## Margin comments on the three-quarter-power law for radical flux

**The statement.** Radicals are generated at a uniform rate $P$ per unit volume of a liquid, diffuse with coefficient $D$, are lost by recombination at the rate $2kc^2$, and are consumed on arrival at a flat organic surface. The steady flux into the surface is

$$J=\left(\tfrac43\,DPc_\infty\right)^{1/2}=\frac{2}{\sqrt3}\,\frac{D^{1/2}P^{3/4}}{(2k)^{1/4}},\qquad c_\infty=\left(\frac{P}{2k}\right)^{1/2}. \tag{1}$$

### 1. At "lost at the rate $2kc^2$": what is being counted

Take a model of hydroxyl radicals in photolyzed ozonated water. The liquid is at rest and fills $x>0$, the organic film is held at $x=0$, and $c(x)$ is the number of radicals per unit volume. Ozone and light are taken as undepleted, so $P$ is constant. The reaction $\mathrm{OH+OH\to H_2O_2}$ occurs $kc^2$ times per unit volume and time, and its product is treated as inert. Each event removes two radicals, which accounts for the factor 2. If the loss is written as $k'c^2$ instead, $k'$ replaces $2k$ throughout.

The steady balance is

$$Dc''+P-2kc^2=0,\qquad c(0)=0,\qquad c\to c_\infty,\quad c'\to0\quad(x\to\infty). \tag{2}$$

Far from the film, generation balances recombination, which fixes $c_\infty$ as in (1). The flux is counted positive toward the film, so $J=Dc'(0)$.

### 2. At the exponent: it follows before anything is solved

The bulk density divided by the generation rate is the mean life of a radical, and diffusion turns this time into a length:

$$\tau=\frac{c_\infty}{P}=(2kP)^{-1/2},\qquad \ell=(D\tau)^{1/2}=\frac{D^{1/2}}{(2kP)^{1/4}}.$$

Put $u=c/c_\infty$ and $\xi=x/\ell$, with primes on $u$ denoting derivatives with respect to $\xi$. Since $Dc_\infty/\ell^2=P=2kc_\infty^2$, equation (2) becomes

$$u''+1-u^2=0,\qquad u(0)=0,\quad u(\infty)=1,\qquad J=P\ell\,u'(0). \tag{3}$$

No parameter is left in the problem for $u$, so $u'(0)$ is a pure number. The flux equals the production of a liquid layer whose thickness is proportional to $\ell$. Raising $P$ shortens the life as $P^{-1/2}$ and thins this layer as $P^{-1/4}$. The product $P\ell$ therefore grows as $P^{3/4}$.

### 3. At the factor 4/3: one basis function gives it

Represent the deficit of radicals near the film by a single exponential mode,

$$u_1=1-\varphi,\qquad \varphi=e^{-q\xi},\qquad q>0.$$

The boundary conditions fix the amplitude at 1, which leaves the decay constant $q$ as the one unknown. Inserting $u_1$ into (3) leaves the residual

$$\mathcal R=u_1''+1-u_1^2=(2-q^2)\,\varphi-\varphi^2 .$$

No choice of $q$ makes this vanish at every $\xi$, because $\varphi$ and $\varphi^2$ are linearly independent. Define the model by the Galerkin condition that the residual be orthogonal to the basis function:

$$\int_0^\infty\varphi\,\mathcal R\,d\xi=\frac{2-q^2}{2q}-\frac1{3q}=0\quad\Longrightarrow\quad q^2=2-\frac23=\frac43 . \tag{4}$$

The slope at the film is $u_1'(0)=q$. In dimensional form the solution of the model is

$$c_1=c_\infty\left(1-e^{-x/\lambda}\right),\qquad \lambda=\frac{\ell}{q}=\left(\frac{3Dc_\infty}{4P}\right)^{1/2},$$

$$J_1=\frac{Dc_\infty}{\lambda}=\left(\tfrac43\,DPc_\infty\right)^{1/2}. \tag{5}$$

This is (1), with both its exponent and its prefactor.

The two terms of $q^2$ have separate origins. The 2 comes from recombination linearized about the bulk density, and the $-2/3$ comes from the term quadratic in the deficit. Dropping the quadratic term would give $q=\sqrt2$ and a flux too large by the factor $\sqrt{3/2}$ = 1.225.

### 4. At the first integral: why one mode is enough

Let $r(c)$ be a continuous net source that vanishes at a bulk density $c_b$. Take any smooth profile that runs from a surface value $c_s$ to $c_b$ and becomes flat at infinity. Whether or not it solves the diffusion equation, the chain rule gives

$$\int_0^\infty c'\,\bigl[Dc''+r(c)\bigr]\,dx=-\frac D2\,c'(0)^2+\int_{c_s}^{c_b}r(c)\,dc. \tag{6}$$

The right side contains the surface slope and the two end values, and nothing else about the shape. For a true solution the bracket on the left vanishes, so the general statement is

$$J^2=2D\int_{c_s}^{c_b}r(c)\,dc. \tag{7}$$

With $r=P-2kc^2$, $c_s=0$ and $c_b=c_\infty$, the integral is $Pc_\infty-\tfrac23kc_\infty^3=\tfrac23Pc_\infty$. This proves (1) for the full problem (2).

Equation (7) needs less than a vanishing bracket: it holds as soon as the residual is orthogonal to $c'$. For the exponential mode $u_1'=q\varphi$, so orthogonality to the basis function is orthogonality to the derivative of the profile. The Galerkin condition (4) is thus the first integral itself. The one-mode flux is exact for this reason, and the same argument covers other sources $r(c)$ and other surface values $c_s$.

The choice of weight matters. Requiring instead that the unweighted integral of $\mathcal R$ vanish gives $-q+3/(2q)=0$, or $q^2=3/2$. The exponent 3/4 survives, but the flux is too large by the factor $\sqrt{9/8}$ = 1.061.

### 5. At the profile: what the right flux does not guarantee

Apply (7) with an arbitrary plane in place of the surface. In scaled form it reads

$$u'^2=2\int_u^1(1-v^2)\,dv=\tfrac23\,(1-u)^2(2+u). \tag{8}$$

A density that starts from zero and stays non-negative requires the positive root. The substitution $u=3t^2-2$ turns (8) into $t'=(1-t^2)/\sqrt2$, whose solution gives

$$u=3\tanh^2\!\left(\frac{\xi}{\sqrt2}+b\right)-2,\qquad \tanh b=\sqrt{\tfrac23}. \tag{9}$$

The condition $u(0)=0$ has fixed $b$ = 1.146. The two profiles compare as follows.

| $\xi$ | full profile $u$ | one mode $u_1$ |
|---|---|---|
| 1/2 | 0.4577 | 0.4386 |
| 1 | 0.7192 | 0.6848 |
| 2 | 0.9292 | 0.9007 |
| 4 | 0.9958 | 0.9901 |

At equal density the full profile has the slope $(1-u)\sqrt{2(2+u)/3}$, and the mode has the slope $(1-u)\sqrt{4/3}$. These agree at $u=0$, and the first is larger for $0<u<1$. The mode therefore lies below the full profile at every $\xi>0$. Far from the film, (9) gives

$$1-u\simeq12\,(5-2\sqrt6)\,e^{-\sqrt2\,\xi},$$

so the true tail decays over $\ell/\sqrt2$, a shorter length than $\lambda=\sqrt3\,\ell/2$.

Integrating (2) over the liquid shows that the flux equals generation minus recombination, $J=\int_0^\infty(P-2kc^2)\,dx$. The mode has too few radicals and hence too little recombination, and for it the same integral is

$$P\ell\int_0^\infty(2\varphi-\varphi^2)\,d\xi=\frac{3P\ell}{2q}=\frac98\,J .$$

In the one-mode model the flux must accordingly be read from the surface gradient, as in (5).

### 6. At "generated uniformly": numbers for a model bath

Let the photon flux in the liquid next to the film be $\Phi$ = 10¹⁷ cm⁻² s⁻¹. Assume an absorption coefficient $a$ = 3 cm⁻¹ due to ozone and a yield of $y$ = 0.2 radicals per absorbed photon, so that $P=ya\Phi$. Assume also $D$ = 2 × 10⁻⁵ cm² s⁻¹ and $k$ = 10⁻¹¹ cm³ s⁻¹. The values that follow belong to this model.

The mean life is $\tau$ = 0.913 ms, and $\ell$ = 1.35 µm. By the Beer–Lambert law the photon flux changes across one length $\ell$ by the fraction $1-e^{-a\ell}$ = 4.1 × 10⁻⁴; the model holds $P$ at its value next to the film.

The table evaluates the flux in two ways: from the gradient of the single mode, and by integrating generation minus recombination over the full profile (9).

| photon flux | $P$ (cm⁻³ s⁻¹) | $c_\infty$ (cm⁻³) | $\lambda$ (µm) | $J$, one mode (cm⁻² s⁻¹) | $J$, full profile (cm⁻² s⁻¹) |
|---|---|---|---|---|---|
| $\Phi/16$ | 3.75 × 10¹⁵ | 1.37 × 10¹³ | 2.34 | 1.17 × 10¹² | 1.17 × 10¹² |
| $\Phi$ | 6.00 × 10¹⁶ | 5.48 × 10¹³ | 1.17 | 9.36 × 10¹² | 9.36 × 10¹² |
| $16\,\Phi$ | 9.60 × 10¹⁷ | 2.19 × 10¹⁴ | 0.585 | 7.49 × 10¹³ | 7.49 × 10¹³ |

Each factor of 16 in light multiplies the bulk density by 4, halves the depleted layer and multiplies the flux by 8.

To convert flux into removal, assume a film with $N$ = 5 × 10²² carbon atoms per cm³ and a consumption of $\nu$ = 2 radicals per carbon atom removed. Treating the recession as quasi-steady, with the flux given by (1), the film thins at the speed $J/(\nu N)$. At the photon flux $\Phi$ this is 9.36 × 10⁻⁴ nm/s, and a residue 1 nm thick clears in 1070 s. At $16\,\Phi$ it clears in 134 s. The clearing time scales as $\Phi^{-3/4}$, so the photon dose needed scales as $\Phi^{1/4}$: clearing eight times faster costs twice the dose.

### 7. At "perfectly absorbing": compared with what?

Replace $c(0)=0$ by a first-order surface reaction, $J=k_sc_s$, and write $u_s=c_s/c_\infty$. The mode becomes $u_1=1-(1-u_s)e^{-q\xi}$. Its quadratic term now carries an extra factor $1-u_s$ relative to the linear terms, so the projection (4) gives

$$q^2=2-\tfrac23(1-u_s)=\tfrac23(2+u_s).$$

The surface slope $(1-u_s)q$ agrees with (8), as comment 4 requires. Equating the diffusive supply to the surface consumption gives

$$\mathrm{Da}\;u_s=(1-u_s)\sqrt{\tfrac23(2+u_s)},\qquad \mathrm{Da}=\frac{k_s\ell}{D}, \tag{10}$$

where Da is the Damköhler number and each side equals $J/(P\ell)$. Between $u_s=0$ and $u_s=1$ the left side rises from zero and the right side falls to zero, so there is one root.

Define the local exponent $n=d\ln J/d\ln P$ and let $\sigma=d\ln u_s/d\ln P$. From $J=k_sc_\infty u_s$ follows $n=\tfrac12+\sigma$. From the right side of (10) follows $n=\tfrac34-m\sigma$, where

$$m=\frac{3u_s(1+u_s)}{2(1-u_s)(2+u_s)}$$

is minus the logarithmic derivative of that side with respect to $u_s$. Eliminating $\sigma$ gives

$$n=\frac{3}{4+u_s+u_s^2}. \tag{11}$$

The exponent is 3/4 in the limit $\mathrm{Da}\to\infty$, where $u_s\to0$. It tends to 1/2 as $\mathrm{Da}\to0$, where the film sees the bulk density. Since $\mathrm{Da}\propto P^{-1/4}$, brighter light moves a given surface away from the absorbing limit.

For an assumed $k_s$ = 1 cm/s, the model bath at the photon flux $\Phi$ has Da = 6.76 and $u_s$ = 0.151. The flux is then 0.881 times the value (1), and $n$ = 0.719.

### 8. At "recombination": a competing first-order loss

Return to the absorbing surface and add a scavenger that removes radicals at the rate $k_1c$. The bulk density now solves $P=k_1c_b+2kc_b^2$. Inserting $r=P-k_1c-2kc^2$ into (7) and eliminating $P$ gives

$$J^2=Dc_b^2\left(k_1+\tfrac83kc_b\right). \tag{12}$$

The single mode $c_b(1-e^{-x/\lambda})$ gives the same flux, since its projection yields $D/\lambda^2=k_1+4kc_b-\tfrac43kc_b$.

Let $s=k_1/(2kc_b)$ be the ratio of scavenging to recombination in the bulk. Then

$$\frac{d\ln J}{d\ln c_b}=\frac{3(s+2)}{3s+4},\qquad \frac{d\ln P}{d\ln c_b}=\frac{s+2}{s+1},\qquad n=\frac{3(s+1)}{3s+4}. \tag{13}$$

The exponent rises from 3/4 at $s=0$ toward 1 as $s\to\infty$. With $\tau=(2kP)^{-1/2}$ as before, the bulk balance can be written $s^2/(1+s)=(k_1\tau)^2$, so $s$ is small when $k_1\tau$ is small. For an assumed $k_1$ = 100 s⁻¹, the model bath at the photon flux $\Phi$ has $s$ = 0.0955. The flux is 0.967 times the value (1), and $n$ = 0.767.

### 9. At "scales as $P^{3/4}$": over which range

Equation (1) rests on a steady state, a semi-infinite liquid at rest, uniform generation, purely second-order loss and an absorbing plane. Taken one at a time, the departures of comments 7 and 8 are small when $\mathrm{Da}\gg1$ and $k_1\tau\ll1$. Because $\mathrm{Da}^2=k_s^2\tau/D$, these conditions read $D/k_s^2\ll\tau\ll1/k_1$, or

$$\frac{k_1^2}{2k}\ll P\ll\frac{k_s^4}{2kD^2}. \tag{14}$$

For the assumed parameters the bounds are 5.00 × 10¹⁴ and 1.25 × 10²⁰ cm⁻³ s⁻¹, and all three generation rates of comment 6 lie between them. The ratio of the upper bound to the lower is $[k_s^2/(Dk_1)]^2$, which does not contain $k$. Changing the recombination coefficient thus shifts the three-quarter-power range on a logarithmic scale of $P$ without changing its width, which is set by surface reactivity, diffusion and scavenging.

The local exponent leaves 3/4 gradually on both sides: scavenging raises it toward 1 in dim light, and the finite surface reaction lowers it toward 1/2 in bright light. The curves show (13) with $k_1$ = 100 s⁻¹ and (11) with $k_s$ = 1 cm/s, each departure taken alone, against the photon flux in the model bath of comment 6. The bounds in (14) correspond to photon fluxes of 8.3 × 10¹⁴ and 2.1 × 10²⁰ cm⁻² s⁻¹, and only well inside this interval are both curves close to 3/4.

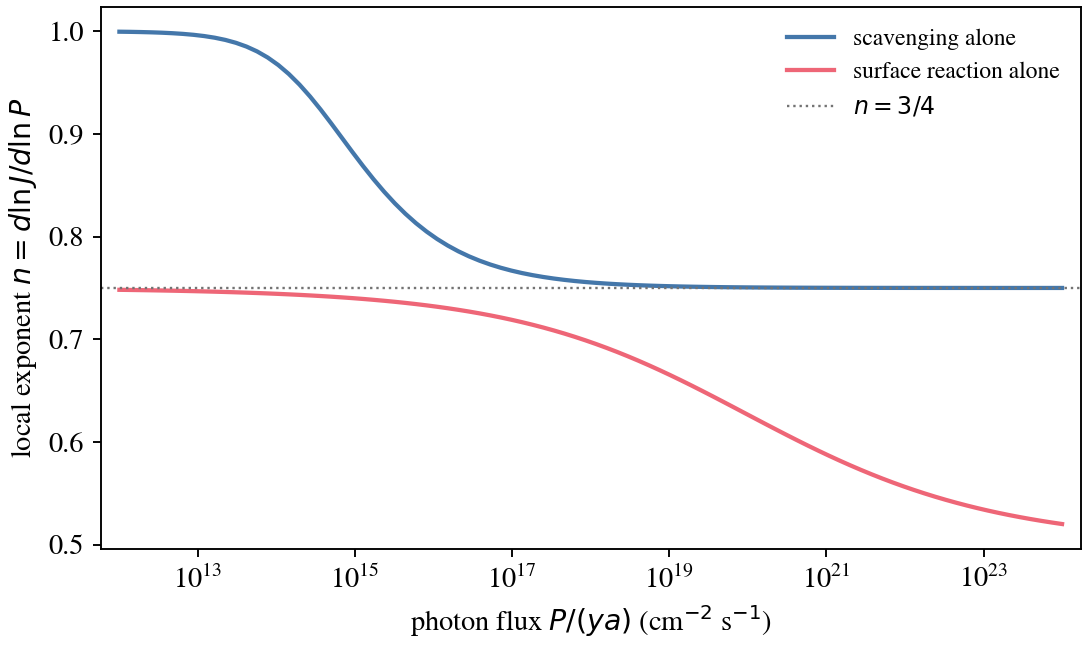

